# Permissible walls between ferroelastic domains

Two ferroelastic domains are regions of one crystal that, when free of stress, are deformed in different ways relative to a common reference lattice. We derive the condition under which they can be joined along a plane with no stress in either, and we find all such planes.

## Premises and conventions

Positions $\mathbf x$ and wall normals refer to Cartesian axes in the undeformed reference lattice. Vectors are columns, so $\mathbf b\mathbf n^T$ is the matrix with entries $b_i n_j$. The displacement $\mathbf u(\mathbf x)$ has the gradient $H_{ij}=\partial_j u_i$, which splits into a symmetric strain and an antisymmetric rotation:

$$e=\tfrac12\left(H+H^T\right),\qquad W=\tfrac12\left(H-H^T\right).$$

1. **Small strain.** The deformation is described to first order in $H$.
2. **Uniform domains.** Domain $\alpha=1,2$ has a uniform, symmetric spontaneous strain $e^{(\alpha)}$. Its stress is $\sigma=C^{(\alpha)}:(e-e^{(\alpha)})$, where the stiffness tensor $C^{(\alpha)}$ is positive definite on symmetric tensors.
3. **Sharp, coherent wall.** The wall is the plane $\mathbf n\cdot\mathbf x=0$, with unit normal $\mathbf n$. Domain 1 fills the half-space $\mathbf n\cdot\mathbf x<0$ and domain 2 the other half. The displacement is smooth within each domain and continuous across the wall, so the crystal neither opens nor slips there.
4. **Zero trace.** The difference $D=e^{(2)}-e^{(1)}$ satisfies $\operatorname{tr}D=0$.

Premise 4 holds whenever an orthogonal symmetry operation $Q$ of the reference lattice turns one domain into the other. In that case $e^{(2)}=Qe^{(1)}Q^T$, and the two traces are equal because $Q^TQ=1$.

We call a wall **permissible** if some displacement field obeys premise 3 and gives zero stress in both domains. The normals $\mathbf n$ and $-\mathbf n$ count as one orientation.

## Step 1. The displacement in a stress-free domain

> **Predict.** Zero stress fixes the strain. Can the rotation still vary from point to point within a domain?

A positive definite stiffness gives zero stress if and only if $e=e^{(\alpha)}$, so the strain of a stress-free domain is uniform. The definitions of $e$ and $W$, together with the equality of mixed derivatives, give

$$\partial_k W_{ij}=\tfrac12\left(\partial_j\partial_k u_i-\partial_i\partial_k u_j\right)=\partial_j e_{ik}-\partial_i e_{jk}.$$

The right side vanishes for uniform strain, so the rotation is uniform too. Integration of the constant gradient yields

$$\mathbf u^{(\alpha)}=\left(e^{(\alpha)}+W^{(\alpha)}\right)\mathbf x+\mathbf d^{(\alpha)}. \tag{1}$$

Each domain is left with a rigid rotation $W^{(\alpha)}$ and a rigid translation $\mathbf d^{(\alpha)}$ with which to fit its neighbour.

## Step 2. Joining the domains

> **Predict.** The two fields (1) must agree on a whole plane. What is the largest rank that the difference of their gradients can have?

Continuity at the origin requires $\mathbf d^{(1)}=\mathbf d^{(2)}$. Write the jump of the gradient as

$$J=D+\Omega,\qquad \Omega=W^{(2)}-W^{(1)}.$$

Continuity over the rest of the wall requires $J\mathbf t=0$ for every vector $\mathbf t$ perpendicular to $\mathbf n$. Any vector can be written as $\mathbf x=\mathbf t+(\mathbf n\cdot\mathbf x)\mathbf n$, so $J\mathbf x=(\mathbf n\cdot\mathbf x)J\mathbf n$. With the abbreviation $\mathbf b=J\mathbf n$ this reads $J=\mathbf b\mathbf n^T$, and the rank is at most one. The symmetric and antisymmetric parts of $J$ are

$$D=\tfrac12\left(\mathbf b\mathbf n^T+\mathbf n\mathbf b^T\right), \tag{2}$$

$$\Omega=\tfrac12\left(\mathbf b\mathbf n^T-\mathbf n\mathbf b^T\right). \tag{3}$$

Conversely, suppose that some vector $\mathbf b$ satisfies (2). Take $\mathbf u=e^{(1)}\mathbf x$ in domain 1 and $\mathbf u=e^{(1)}\mathbf x+(\mathbf n\cdot\mathbf x)\mathbf b$ in domain 2. This field is continuous at the wall, and its strains are $e^{(1)}$ and $e^{(1)}+D=e^{(2)}$. The stress is then zero on both sides, which also satisfies the balance of forces.

A wall is therefore permissible if and only if (2) has a solution $\mathbf b$. Equation (3) then gives the relative rotation that the domains must have.

## Step 3. A test that does not contain the unknown vector

> **Predict.** A line element along the unit vector $\mathbf t$ has the relative elongation $\mathbf t\cdot e\,\mathbf t$. What must hold for a line element that lies in the wall and so belongs to both domains?

Its two elongations must agree. Indeed, (2) gives $\mathbf t\cdot D\mathbf t=(\mathbf t\cdot\mathbf b)(\mathbf n\cdot\mathbf t)$, and hence

$$\mathbf t\cdot D\mathbf t=0\quad\text{for every }\mathbf t\perp\mathbf n. \tag{4}$$

To show that (4) is also sufficient, choose an orthonormal basis $\mathbf t_1,\mathbf t_2,\mathbf n$. Applying (4) to $\mathbf t_1$ and to $\mathbf t_2$ gives $D_{11}=D_{22}=0$. Applying it to $\mathbf t_1+\mathbf t_2$ then gives $2D_{12}=0$. In this basis, with real entries $p,q,r$,

$$D=\begin{pmatrix}0&0&p\\0&0&q\\p&q&r\end{pmatrix}. \tag{5}$$

Substitution shows that this matrix has the form (2) with $\mathbf n=(0,0,1)^T$ and $\mathbf b=(2p,2q,r)^T$. Conditions (2) and (4) are thus equivalent: **the permissible walls are the planes on which the quadratic form $\mathbf x\cdot D\mathbf x$ vanishes identically.**

## Step 4. The determinant must vanish

> **Predict.** Look at the first two columns of (5). Which invariant of $D$ do they fix?

Both columns are multiples of $(0,0,1)^T$, so they are linearly dependent. The determinant does not change under a change of orthonormal basis. The existence of a permissible wall therefore implies

$$\det D=0. \tag{6}$$

Steps 1 to 4 have made no use of premise 4.

## Step 5. With zero trace, a vanishing determinant is sufficient

> **Predict.** The three eigenvalues of $D$ have zero product and zero sum. What are they, and what does that do to the quadratic form?

If $D=0$, condition (4) holds for every plane. Now let $D\ne0$. By the spectral theorem, the real symmetric matrix $D$ has real eigenvalues and orthonormal eigenvectors $\mathbf v_1,\mathbf v_2,\mathbf v_3$. By (6) one eigenvalue is zero, and by premise 4 the other two are opposite. We label them in the order

$$\lambda,\quad 0,\quad -\lambda,\qquad \lambda=\sqrt{\tfrac12\operatorname{tr}\left(D^2\right)}>0,$$

where the expression for $\lambda$ follows from $\operatorname{tr}(D^2)=2\lambda^2$. In the coordinates $\xi_i=\mathbf v_i\cdot\mathbf x$ the quadratic form is a difference of squares:

$$\mathbf x\cdot D\mathbf x=\lambda\left(\xi_1^2-\xi_3^2\right)=\lambda(\xi_1+\xi_3)(\xi_1-\xi_3).$$

Define the unit vectors

$$\mathbf n_\pm=\frac{\mathbf v_1\pm\mathbf v_3}{\sqrt2}. \tag{7}$$

The form then becomes

$$\mathbf x\cdot D\mathbf x=2\lambda\,(\mathbf n_+\cdot\mathbf x)(\mathbf n_-\cdot\mathbf x). \tag{8}$$

It vanishes on the plane normal to $\mathbf n_+$ and on the plane normal to $\mathbf n_-$. By Step 3, both are permissible walls.

## Step 6. Counting the walls

> **Predict.** Could a third plane be permissible? What is the angle between the two already found?

By (8), the form vanishes at a point if and only if that point lies in one of the two planes. A third plane through the origin meets each of them in a line. Two lines do not fill a plane, so the third plane contains a vector on which the form is nonzero, and it fails (4). There are therefore exactly two orientations.

Their normals satisfy

$$\mathbf n_+\cdot\mathbf n_-=\tfrac12\left(|\mathbf v_1|^2-|\mathbf v_3|^2\right)=0,$$

so the walls are perpendicular. Both contain $\mathbf v_2$, the eigenvector with eigenvalue zero.

## Step 7. The rotation that closes the joint

> **Predict.** Can the domains meet on one of these walls without rotating relative to each other?

A symmetric matrix is determined by its quadratic form, so (8) implies

$$D=\lambda\left(\mathbf n_-\mathbf n_+^T+\mathbf n_+\mathbf n_-^T\right).$$

Comparison with (2) shows that the wall $\mathbf n=\mathbf n_+$ has $\mathbf b=2\lambda\mathbf n_-$. This solution is unique, because (5) fixes all three components of $\mathbf b$. Since $\mathbf b$ lies in the wall, the jump $J=2\lambda\,\mathbf n_-\mathbf n_+^T$ is a simple shear of amount $2\lambda$ parallel to the wall. Equation (3) gives

$$\Omega=\lambda\left(\mathbf n_-\mathbf n_+^T-\mathbf n_+\mathbf n_-^T\right), \tag{9}$$

so that $\Omega\mathbf n_+=\lambda\mathbf n_-$, $\Omega\mathbf n_-=-\lambda\mathbf n_+$ and $\Omega\mathbf v_2=0$.

Domain 2 must therefore turn relative to domain 1 through the angle $\lambda$, in radians, about $\mathbf v_2$, in the sense that carries $\mathbf n_+$ toward $\mathbf n_-$. For the other wall the two normals exchange roles, and the rotation is reversed.

## Step 8. What the trace condition contributes

> **Predict.** Drop premise 4 but keep $\det D=0$ and $D\neq0$. Must a wall still exist? If there are two, must they be perpendicular?

Let $\mathbf v_2$ again have eigenvalue zero. The remaining eigenvalues give three cases.

- **Both are nonzero and of the same sign.** The form vanishes on the line along $\mathbf v_2$ and nowhere else. No wall is permissible, although the determinant is zero.
- **One of them is zero.** With suitable labels the form is a nonzero multiple of $\xi_1^2$. There is one permissible orientation, normal to $\mathbf v_1$.
- **They have opposite signs.** Write them as $\mu$ and $-\nu$, with $\mu,\nu>0$. The form $\mu\xi_1^2-\nu\xi_3^2$ factorises as in Step 5.

In the last case the two normals and their scalar product are

$$\mathbf n_\pm=\frac{\sqrt\mu\,\mathbf v_1\pm\sqrt\nu\,\mathbf v_3}{\sqrt{\mu+\nu}},\qquad \mathbf n_+\cdot\mathbf n_-=\frac{\mu-\nu}{\mu+\nu}=\frac{\operatorname{tr}D}{\mu+\nu}.$$

Zero trace thus excludes the first two cases and makes the walls of the third perpendicular.

The elongation mismatch $\mathbf t\cdot D\mathbf t$ crosses zero twice, touches it once or stays positive, according to whether the eigenvalue $\lambda_3$ along $\mathbf v_3$ is negative, zero or positive. It is plotted for $\mathbf t=\cos\varphi\,\mathbf v_1+\sin\varphi\,\mathbf v_3$, with the eigenvalues along $\mathbf v_1$ and $\mathbf v_2$ held at $\mu$ and $0$, and each zero marks a permissible wall spanned by $\mathbf t$ and $\mathbf v_2$. Only for zero trace, $\lambda_3=-\mu$, are the two zeros a right angle apart.

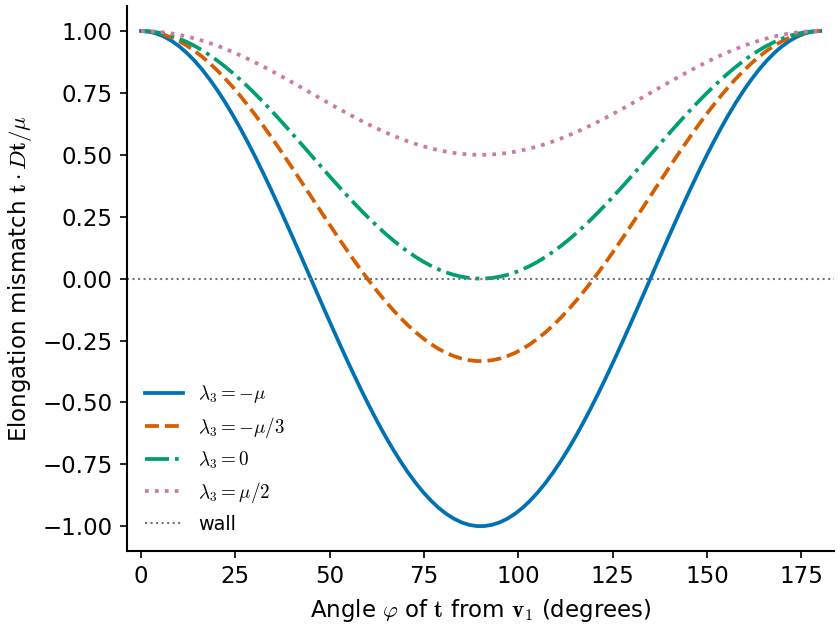

## Result

Under premises 1 to 4, **a stress-free planar wall exists if and only if $\det D=0$.** If this condition holds and $D\ne0$, there are **exactly two permissible orientations**. Their normals are given by (7), and they are **mutually perpendicular** in the small-strain description.

## Numerical illustration: 90° domains in tetragonal BaTiO₃

The compiled lattice constants at 300 K, as listed by Wikipedia, are $a=$ 3.994 Å and $c=$ 4.034 Å. We apply the sharp-wall model of premise 3 and choose as reference a cubic lattice of edge $a_0=(a+c)/2$, which is 4.014 Å. The spontaneous strains along the short and long cell edges are

$$e_a=\frac{a}{a_0}-1,\qquad e_c=\frac{c}{a_0}-1.$$

A 90° pair consists of two domains whose $c$ axes lie along different cube axes of the reference. Put the $c$ axis of domain 1 along $z$ and that of domain 2 along $x$:

$$e^{(1)}=\operatorname{diag}(e_a,e_a,e_c),\qquad e^{(2)}=\operatorname{diag}(e_c,e_a,e_a).$$

> **Predict.** Form $D$. Which planes are permissible, and about which axis do the domains turn?

Subtraction gives

$$D=\operatorname{diag}(\lambda,0,-\lambda),\qquad \lambda=\frac{c-a}{a_0}=\frac{2(c-a)}{c+a},$$

with $\lambda=$ 0.00997. The trace and the determinant both vanish. The eigenvectors $\mathbf v_1,\mathbf v_2,\mathbf v_3$ lie along $x,y,z$, so (7) gives

$$\mathbf n_\pm=\frac{1}{\sqrt2}(1,0,\pm1)^T.$$

The permissible walls are the $(101)$ and $(10\bar1)$ planes of the cubic reference. Across either wall the shear is $2\lambda=$ 0.0199, and the relative rotation about $y$ is 0.571°. The $(100)$ plane fails (4): it contains the $z$ direction, along which the two spontaneous strains differ by 0.997 %.

> **Predict.** Now fit the tetragonal cells together without linearising. Are the two walls still at a right angle when measured in the deformed lattice of domain 1?

The $(101)$ wall is spanned by the cell edge $(0,a,0)$, common to both domains, and by a face diagonal perpendicular to that edge. The diagonal is $(a,0,-c)$ in domain 1 and $(c,0,-a)$ in the unrotated domain 2. These have equal length, so a rotation of domain 2 about $y$ brings all lattice translations in the wall into coincidence. The scalar and vector products of the diagonals give the angle $\theta$ of this rotation:

$$\cos\theta=\frac{2ac}{a^2+c^2},\qquad \sin\theta=\frac{c^2-a^2}{a^2+c^2}.$$

It follows that

$$\tan\frac\theta2=\frac{\sin\theta}{1+\cos\theta}=\frac{c-a}{c+a}=\frac\lambda2.$$

With our choice of $a_0$, therefore, $\theta=2\arctan(\lambda/2)=\lambda-\lambda^3/12+\dots$, whose leading term is the angle found in Step 7. Here $\theta=$ 0.571°, smaller than $\lambda$ by the fraction 8.3 × 10⁻⁶. The reflection $z\to-z$ gives the same fit for the $(10\bar1)$ wall.

In the lattice of domain 1, both walls contain the $y$ axis, and they run along the diagonals $(a,0,-c)$ and $(a,0,c)$. The angle $\psi$ between these diagonals obeys

$$\cos\psi=\frac{a^2-c^2}{a^2+c^2}=-\sin\theta,\qquad\text{so}\qquad \psi=\frac\pi2+\theta.$$

The departure from a right angle is of first order in $\lambda$ and vanishes in the small-strain limit. With the lattice constants of BaTiO₃, the two walls that are perpendicular in the cubic reference make an angle of 90.57° in the tetragonal lattice of domain 1.